Deep-depletion lifetime of a GaN insulated-gate capacitor

The capacitor and its conventions

A dark capacitor on homoepitaxial n-GaN is held at 600 K. Its c axis is normal to the gate. The donor density is N_D = 10¹⁶ cm⁻³, all donors are ionised, and the generation lifetime is τ_g = 10 ns. The insulator is 20 nm thick and has an assumed relative permittivity of 9.

The drive V = V_FB − V_G is positive in depletion. Fixed interface charge, including polarisation charge, is contained in the flat-band voltage V_FB. The band bending ψ is positive when the bands rise towards the insulator. Charges and capacitances are per unit area, and q is the elementary charge.

The semiconductor permittivity is ε_s = 10.4 ε₀, from the compiled value along c at 300 K (Ioffe Institute), which the model keeps at 600 K. With the insulator capacitance C_i, define the length

L = ε_s/C_i = 23.1 nm.

The gap is the compiled 3.44 eV at 300 K (Wing 2021) less an assumed shrinkage of 0.15 eV. The assumed density-of-states masses are 0.2 and 1.5 electron masses for electrons and holes. For parabolic bands and Boltzmann statistics,

N_c,v = 2 (m_c,v k_B T/(2πħ²))^(3/2)
n_i = √(N_c N_v) exp(−E_g/(2 k_B T)) = 4.38 × 10⁵ cm⁻³.

Strong inversion is defined by a surface hole density equal to N_D. In equilibrium that density is (n_i²/N_D) exp(qψ/(k_B T)), so

ψ_f = (2 k_B T/q) ln(N_D/n_i) = 2.47 V
W_f = √(2 ε_s ψ_f/(q N_D)) = 532 nm.

A ramp from flat band to V = 10 V lasts 1 s. A probe signal too fast for holes and interface states to follow gives these made-up readings:

V = 5 V: C/C_i = 0.03047
V = 10 V: C/C_i = 0.02155

No inversion plateau appears. What does its absence mean, and what will happen if the gate stays at 10 V?

WRONG ATTEMPT (the conclusion below is false)

Step 1. An inverted surface would hold the depletion width at W_f and give a plateau.

Step 2. There is no plateau, so there is no inversion layer.

Step 3. There is no inversion layer, so the band bending has not reached ψ_f. Interface states must be pinning the Fermi level.

Step 4. With ψ no larger than ψ_f, the rest of the drive lies across the insulator. The positive charge that ends its field must sit in interface states. Its sheet density is at least

N_wrong = [C_i (V − ψ_f) − q N_D W_f]/q = 1.82 × 10¹³ cm⁻².

Step 5. Pinning is a stationary condition, so the capacitance will stay at its last reading however long the gate is held.

Wrong answer: a pinned surface with at least 1.82 × 10¹³ cm⁻² of trapped charge, and no recovery.

The symptom

Pause and predict: if the Fermi level at the surface were pinned, how would the capacitance change between 5 V and 10 V?

It would not change. Pinning fixes ψ, ψ fixes W, and W fixes the probe capacitance. To see the last link, let the probe move the depletion edge by dW while all interface charge stays frozen. The charge changes by q N_D dW and the drive by (q N_D W/ε_s + q N_D/C_i) dW. Hence

1/C = 1/C_i + W/ε_s, or C/C_i = L/(L + W).

A pinned surface would therefore produce a plateau of its own. The readings instead fall by a factor of 1.41.

Their level also contradicts Step 3. A bending no larger than ψ_f means W ≤ W_f and C/C_i ≥ L/(L + W_f) = 0.0416. Both readings lie below this bound.

Now turn the last reading into a band bending:

W = L (C_i/C − 1) = 1050 nm
ψ = q N_D W²/(2ε_s) = 9.58 V.

Pause and predict: can a Fermi level pinned inside the gap give this bending?

It cannot. In the neutral bulk the Fermi level lies below the conduction band, because N_D < N_c. Pinning it inside the gap at the surface therefore requires qψ < E_g = 3.29 eV. The bending found from the reading exceeds that limit.

The faulty line

Step 3 is the faulty line. It treats missing holes as evidence of small band bending. The link between hole density and bending used to define ψ_f holds in equilibrium. During a ramp, the hole charge has to be generated, so it is a separate variable with its own rate.

The mended derivation

Let Q_p be the hole charge at the interface, in a layer of negligible thickness by assumption. Take no change of interface-state charge. Gauss's law and the depletion approximation give

V = q N_D W²/(2ε_s) + (q N_D W + Q_p)/C_i.

Pause and predict: with Q_p = 0, is there any plateau?

Solve for the width:

W₀ = √(L² + 2 ε_s V/(q N_D)) − L.

This grows steadily with V, so C keeps falling. Written for the capacitance,

(C_i/C)² = 1 + 2 C_i² V/(q ε_s N_D).

The missing plateau thus follows without a single interface state, and it cannot prove pinning.

The drive V lowers C/C_i along the plotted curve for Q_p = 0, with N_D = 10¹⁶ cm⁻³, the 20 nm insulator and T = 600 K held fixed. The curve crosses the level for W = W_f without flattening there, and both made-up readings lie on it.

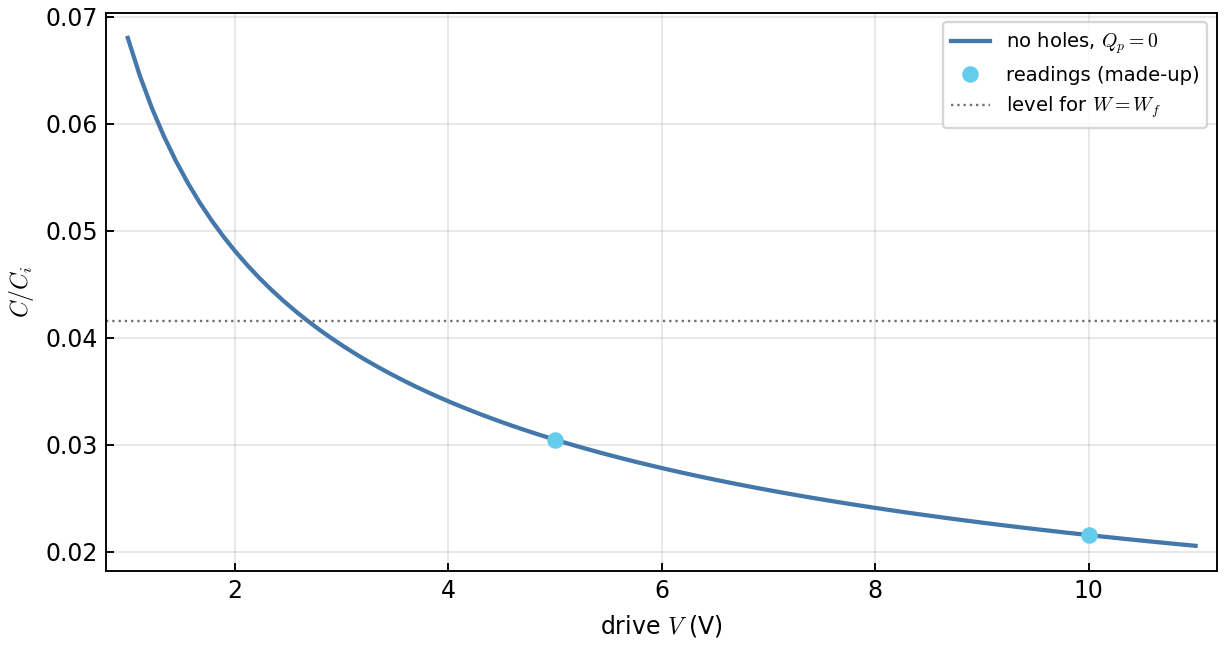

The readings can be checked against this balance. Whatever charge they leave unexplained is C_i (V − ψ) − q N_D W, with W and ψ taken from each reading. Its magnitude, divided by q, is 6.2 × 10⁸ cm⁻² at 5 V and 2.5 × 10⁹ cm⁻² at 10 V. Both are less than one thousandth of N_wrong. This limits the change of interface charge since flat band. It does not measure the density of states that kept their charge, because the balance contains charge and not states.

Next, hold V fixed and differentiate the balance in time:

0 = (q N_D W/ε_s) dW/dt + (q N_D dW/dt + dQ_p/dt)/C_i
dQ_p/dt = −q N_D (1 + C_i W/ε_s) dW/dt.

Pause and predict: as holes arrive, does the depletion region widen or shrink?

It shrinks: dQ_p/dt > 0 requires dW/dt < 0. The holes take over part of the charge that the donors supplied.

For the supply of holes, the model takes bulk generation at the net rate n_i/τ_g per unit volume within the excess width W − W_f, and no other source. Surface generation, light, tunnelling and avalanche are excluded. Each generated hole drifts to the interface, so

dQ_p/dt = q (n_i/τ_g)(W − W_f).

Equating the two rates gives

dW/dt = −(n_i/(N_D τ_g)) (W − W_f)/(1 + C_i W/ε_s).

The prefactor defines the time

τ₀ = N_D τ_g/n_i = 228 s.

Pause and predict: is τ₀ the time constant of the last stage of recovery?

It is not. Close to W_f the denominator tends to 1 + W_f/L, and the excess width decays exponentially with

τ_late = τ₀ (1 + W_f/L) = 5490 s.

The extra factor is 24.0. It arises because most of the new hole charge raises the insulator voltage, and a small part replaces donor charge.

For the whole recovery, separate the variables. Since

(1 + W/L)/(W − W_f) = 1/L + (1 + W_f/L)/(W − W_f),

the time until a fraction r of the initial excess width W₀ − W_f remains is

t(r) = τ₀ [(1 + W_f/L) ln(1/r) + (1 − r)(W₀ − W_f)/L].

Here W₀ = 1050 nm. Setting r = 1/10 gives t = 1.72 × 10⁴ s.

Did the ramp leave time for an inversion layer? During the ramp W did not exceed W₀, so the holes generated number at most

n_i W₀ t_ramp/τ_g = 4.6 × 10⁹ cm⁻².

The sheet density needed for W = W_f follows from the charge balance:

N_f = [C_i (V − ψ_f) − q N_D W_f]/q = 1.82 × 10¹³ cm⁻².

The generated sheet is less than one thousandth of this, so no plateau could form.

Compare N_f with N_wrong: they are the same expression. The wrong attempt took the hole charge that had not yet been generated and entered it as trapped charge already present.

The size of the error

Charge: the attempt places at least 1.82 × 10¹³ cm⁻² in interface states at the end of the ramp. The mended balance needs none.

Band bending: the attempt allows at most 2.47 V. The mended value is 9.58 V, larger by 7.11 V.

Depletion width: the attempt allows at most 532 nm. The mended width is 1.97 times as large.

Recovery: the attempt predicts a constant C/C_i of 0.02155. The mended model predicts a rise towards 0.0416, with nine tenths of the excess width gone after 1.72 × 10⁴ s.

These are results of the model with its assumed masses, gap shrinkage and insulator permittivity.

The same capacitor at room temperature

Pause and predict: which quantity in τ₀ changes most when the model is cooled to 300 K with τ_g and N_D kept the same?

It is n_i, through the exponential of the gap. With the compiled gap and the same assumed masses, n_i = 1.3 × 10⁻¹⁰ cm⁻³ and τ₀ = 7.7 × 10¹⁷ s. The same ramp then generates at most 1.4 × 10⁻⁶ holes per cm², while inversion needs 1.66 × 10¹³ cm⁻². The plateau is again absent because holes are missing, with no pinning in the model.

Check yourself

At 600 K, how long must the gate be held at 10 V for half of the excess width to disappear, and what is C/C_i then?

Answer: r = 1/2 gives t = 6360 s. The width is (W₀ + W_f)/2, so C/C_i = L/(L + (W₀ + W_f)/2) = 0.0284. A pinned surface would show no such rise.